Dear colleague,

On a lattice of adsorption sites with pair interactions, the coverage isotherm is symmetric about half coverage. Its upper half can be computed from its lower half without knowing the strength of the repulsion. The six problems below derive this and then apply it to a model of oxygen on Ni(100).

**Conventions.** There are $N$ equivalent sites, each with $z$ nearest neighbours, and periodic boundaries. Site $i$ is empty ($n_i=0$) or holds one atom ($n_i=1$). An adsorbed atom has energy $e$, and each pair of occupied neighbours adds $w$, with $w>0$ for repulsion. At fixed temperature, $e$ may include the vibrational free energy of an adsorbed atom, provided that this does not depend on the neighbours. The chemical potential per adsorbed atom is $\mu$, the coverage $\theta=\langle n_i\rangle$ is the occupied fraction of sites, and $\beta=1/(k_BT)$. A configuration has the weight $e^{-\beta\Omega}$ with

$$\Omega=(e-\mu)\sum_i n_i+w\sum_{\langle ij\rangle}n_in_j ,$$

where each neighbour pair $\langle ij\rangle$ is counted once.

## Problem 1: From occupations to spins

*Write $\Omega$ in terms of spins $s_i=\pm1$, with $n_i=(1+s_i)/2$, and read off the Ising coupling $J$ and field $h$ defined by $\Omega=\Omega_0-J\sum_{\langle ij\rangle}s_is_j-h\sum_i s_i$.*

**Solution.** The site term becomes

$$(e-\mu)\sum_i n_i=\frac{e-\mu}{2}\Big(N+\sum_i s_i\Big).$$

For a pair,

$$n_in_j=\tfrac14\,(1+s_i+s_j+s_is_j).$$

There are $Nz/2$ pairs, and each site belongs to $z$ of them. Hence

$$w\sum_{\langle ij\rangle}n_in_j=\frac{Nzw}{8}+\frac{zw}{4}\sum_i s_i+\frac w4\sum_{\langle ij\rangle}s_is_j .$$

Collecting terms gives

$$J=-\frac w4,\qquad h=\frac{\mu-e}{2}-\frac{zw}{4},\qquad \Omega_0=N\left(\frac{e-\mu}{2}+\frac{zw}{8}\right).$$

Repulsion gives $J<0$, which favours opposite spins on neighbouring sites: an atom next to a vacancy. The constant $\Omega_0$ is the same for all configurations, so it cancels from every average at given $\mu$.

## Problem 2: The half-coverage symmetry point

*Find the chemical potential $\mu_0$ at which the field vanishes. Show that $\theta(\mu_0+d)+\theta(\mu_0-d)=1$ for every $d$.*

**Solution.** Setting $h=0$ gives

$$\mu_0=e+\frac{zw}{2}.$$

At $\mu=\mu_0+d$ the field is $h=d/2$. Let $m(h)=\langle s_i\rangle$. Reversing all spins leaves every product $s_is_j$ unchanged and turns $h\sum_i s_i$ into $-h\sum_i s_i$. The sum over configurations contains each configuration together with its reverse, so $m(-h)=-m(h)$. Since $\theta=(1+m)/2$,

$$\theta(\mu_0+d)+\theta(\mu_0-d)=1+\tfrac12\left[m(d/2)+m(-d/2)\right]=1 .$$

At $d=0$ this gives $\theta(\mu_0)=1/2$. The proof holds for a finite periodic lattice of any size, and the sum rule carries over to the infinite lattice wherever the coverage has a limit.

The value of $\mu_0$ has a direct reading. Adding an atom to an empty layer costs $e$; filling the last vacancy of a full layer costs $e+zw$. The symmetry point lies midway between them.

More distant pairs change the position of the point and leave the symmetry intact. If shell $k$ has $z_k$ neighbours with pair energy $w_k$, the same substitution gives $\mu_0=e+\frac12\sum_k z_kw_k$. A three-atom energy $t\,n_in_jn_k$ is different: it contains $\frac t8 s_is_js_k$, which changes sign under reversal. Because $\mu$ multiplies single spins alone, no choice of $\mu$ removes this term, and the proof no longer applies.

## Problem 3: An isotherm in closed form

*Take an infinite row of sites, so that $z=2$. Find $\theta$ as a function of $d=\mu-\mu_0$ and the slope of the isotherm at half coverage.*

**Solution.** Let $x=e^{\beta(\mu-e)}$. Sharing each site factor equally between its two bonds gives the transfer matrix

$$\begin{pmatrix}1&\sqrt x\\ \sqrt x&x\,e^{-\beta w}\end{pmatrix}.$$

Here $\mu_0=e+w$. With $u=\beta d/2$ this means $x=e^{\beta w+2u}$, and the larger eigenvalue is

$$\lambda=e^{u}\left[\cosh u+\sqrt{\sinh^2u+e^{\beta w}}\,\right].$$

For the infinite row, $\theta=\partial\ln\lambda/\partial(\beta\mu)=\frac12\,\partial\ln\lambda/\partial u$. Differentiation gives

$$\theta=\frac12\left[1+\frac{\sinh(\beta d/2)}{\sqrt{\sinh^2(\beta d/2)+e^{\beta w}}}\right].$$

The second term is odd in $d$, as Problem 2 requires. At the symmetry point,

$$\left.\frac{d\theta}{d\mu}\right|_{\mu_0}=\frac{\beta}{4}\,e^{-\beta w/2}.$$

Without interaction the slope is $\beta/4$. Repulsion flattens this isotherm at half coverage by the factor $e^{-\beta w/2}$ and leaves its centre of symmetry at $\theta=1/2$.

## Problem 4: Order at half coverage

*Let $w>0$ on a square lattice ($z=4$) with an even number of sites along each side. For which $\mu$ does a checkerboard minimise $\Omega$? Up to what temperature does the infinite lattice keep checkerboard order at $\mu_0$?*

**Solution.** Share the field term of each site among its $z$ bonds. With $h=d/2$, the contributions of a bond to $\Omega-\Omega_0$ are

- one atom and one vacancy: $-w/4$;
- two atoms: $w/4-d/z$;
- two vacancies: $w/4+d/z$.

The mixed bond is lowest when $|d|<zw/2$. On this lattice all bonds can be mixed at once, and the two checkerboards are the configurations that achieve it. They therefore minimise $\Omega$ for

$$e<\mu<e+zw .$$

This window is centred on $\mu_0$. In surface notation the checkerboard is the c(2×2) structure.

For the temperature, set $\mu=\mu_0$, so that $h=0$. Divide the sites into the two checkerboard sublattices and reverse the spins on one of them. Every bond joins different sublattices, so each $s_is_j$ changes sign and $J$ becomes $|J|=w/4$. The layer has been mapped onto the ferromagnetic Ising model in zero field, and its checkerboard order onto uniform magnetisation. Onsager's critical condition for the infinite square lattice is $\sinh(2|J|/k_BT_c)=1$. Therefore

$$k_BT_c=\frac{w}{2\ln(1+\sqrt2)} .$$

Below $T_c$ one sublattice is preferentially filled. The mean coverage of the two sublattices together is still $1/2$.

## Problem 5: The symmetry in terms of pressure

*The layer is in equilibrium with an ideal gas of O₂ at pressure $p$ and fixed temperature, and each molecule supplies two adsorbed atoms. Let $p_0$ be the pressure at half coverage, where $\mu=\mu_0$. Express the symmetry in terms of pressure, and find $w$ from $p_0$ and the low-coverage isotherm.*

**Solution.** Equilibrium requires $2\mu=\mu_{\mathrm{O_2}}$. For an ideal gas at fixed $T$, $\mu_{\mathrm{O_2}}$ changes with pressure as $k_BT\ln p$. Hence

$$d=\mu-\mu_0=\frac{k_BT}{2}\ln\frac{p}{p_0}.$$

Changing $d$ to $-d$ replaces $p$ by $p_0^2/p$, so

$$\theta(p)+\theta(p_0^2/p)=1 .$$

Neither $e$ nor $w$ appears. You can therefore test the sum rule with $p_0$ and measured coverages before fitting any energy. If equilibrium data violate it, at least one premise fails: equivalent sites, single occupation, pair interactions or the ideal gas.

For the interaction, expand the partition sum at small $x=e^{\beta(\mu-e)}$. It is $1+Nx+O(x^2)$, so $\theta=x+O(x^2)$. Since $x$ is proportional to $\sqrt p$, the low-coverage limit has the form $\theta\to\sqrt{p/p_L}$, which defines $p_L$. At $p=p_L$ we have $x=1$ and $\mu=e$. Then

$$\mu_0-e=\frac{zw}{2}=\frac{k_BT}{2}\ln\frac{p_0}{p_L}
\quad\Longrightarrow\quad
w=\frac{k_BT}{z}\ln\frac{p_0}{p_L}.$$

## Problem 6: A model of oxygen on Ni(100)

*Represent the fourfold hollow sites of Ni(100) by a square lattice, $z=4$. Take $T=$ 600 K, an assumed site energy $e=$ −2.5 eV relative to half the energy of an isolated O₂ molecule, and an assumed nearest-neighbour repulsion $w=$ 0.12 eV. Find the Ising parameters, the symmetry point and the ordering temperature. Then test the sum rule on a periodic 4×4 lattice.*

**Solution.** Since $e$ and $w$ are assumed, the numbers below belong to the model and are not measured properties of oxygen on nickel.

**Parameters.** The repulsion is 2.32 times $k_BT$. Problem 1 gives $J=$ −30 meV, and Problem 2 gives

$$\mu_0=e+2w,$$

which is −2.26 eV. The field at any other chemical potential is $h=(\mu-\mu_0)/2$.

**Order.** From Problem 4, $T_c=$ 790 K. The chosen temperature lies below this, so the infinite model layer has c(2×2) order at $\mu_0$. The checkerboard minimises $\Omega$ over a window of width $4w=$ 0.480 eV in $\mu$. By Problem 5, the pressures at the two ends of this window differ by a factor of 1.16 × 10⁸.

**Coverage.** A 4×4 lattice has $2^{16}$ configurations. Their weights can be summed without approximation by a transfer matrix between rows. A row has $2^4=16$ states. The matrix element from row state $a$ to row state $b$ contains $x$ for each atom in $a$, and $e^{-\beta w}$ for each neighbour pair within $a$ and for each pair between $a$ and $b$. With this matrix $M$ and the diagonal matrix $\nu$ of atoms per row,

$$\theta=\frac{\operatorname{tr}(\nu M^4)}{4\operatorname{tr}M^4}.$$

The calculation uses occupations and the original energies $e$ and $w$, so the spin symmetry has not been put in by hand. The pressure ratio in the table belongs to $\mu_0+d$; its reciprocal belongs to $\mu_0-d$.

| $d$ (eV) | $p/p_0$ at $\mu_0+d$ | $\theta(\mu_0-d)$ | $\theta(\mu_0+d)$ |
|---:|---:|---:|---:|
| 0.12 | 104 | 0.4505 | 0.5495 |
| 0.24 | 1.08 × 10⁴ | 0.2446 | 0.7554 |
| 0.36 | 1.12 × 10⁶ | 0.0694 | 0.9306 |

The two coverages in each row add to 1, within the rounding of the printed digits. At $d=0$ the same calculation gives $\theta=$ 0.5000.

The coverage $\theta$ of the 4×4 lattice is plotted against $d$ at 600 K, without repulsion and for $w=$ 0.12 eV and 0.24 eV, with $d$ measured from the $\mu_0$ belonging to each $w$. Stronger repulsion flattens the isotherm around half coverage, but all three curves cross at $d=0$, $\theta=1/2$, and a half-turn about this point carries each curve into itself.

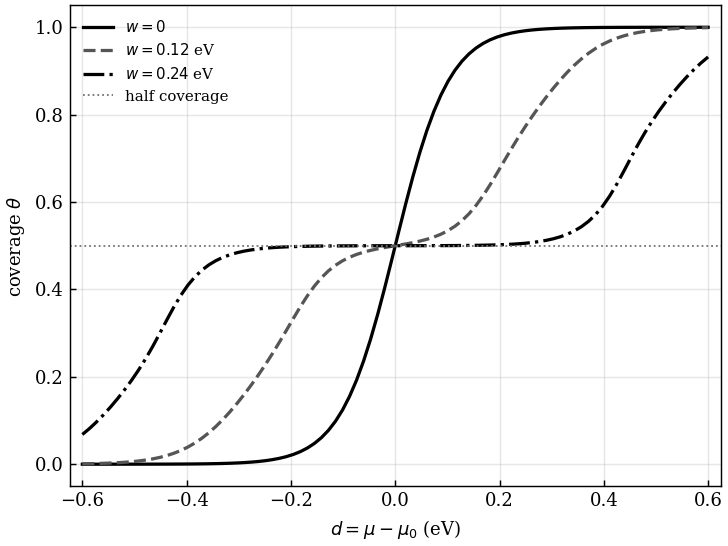

**Recovering the repulsion.** At 1 eV below $\mu_0$, the 4×4 lattice has a coverage of 4.13 × 10⁻⁷. Treat this as a low-coverage reading, with $p_L=p/\theta^2$. The last formula of Problem 5 then returns $w=$ 0.120 eV, in agreement with the input.

For your isotherm the order of work is therefore: locate $p_0$ at half coverage, compare $\theta(p)$ with $1-\theta(p_0^2/p)$, and, if they agree, obtain the nearest-neighbour $w$ of this model from $p_0/p_L$.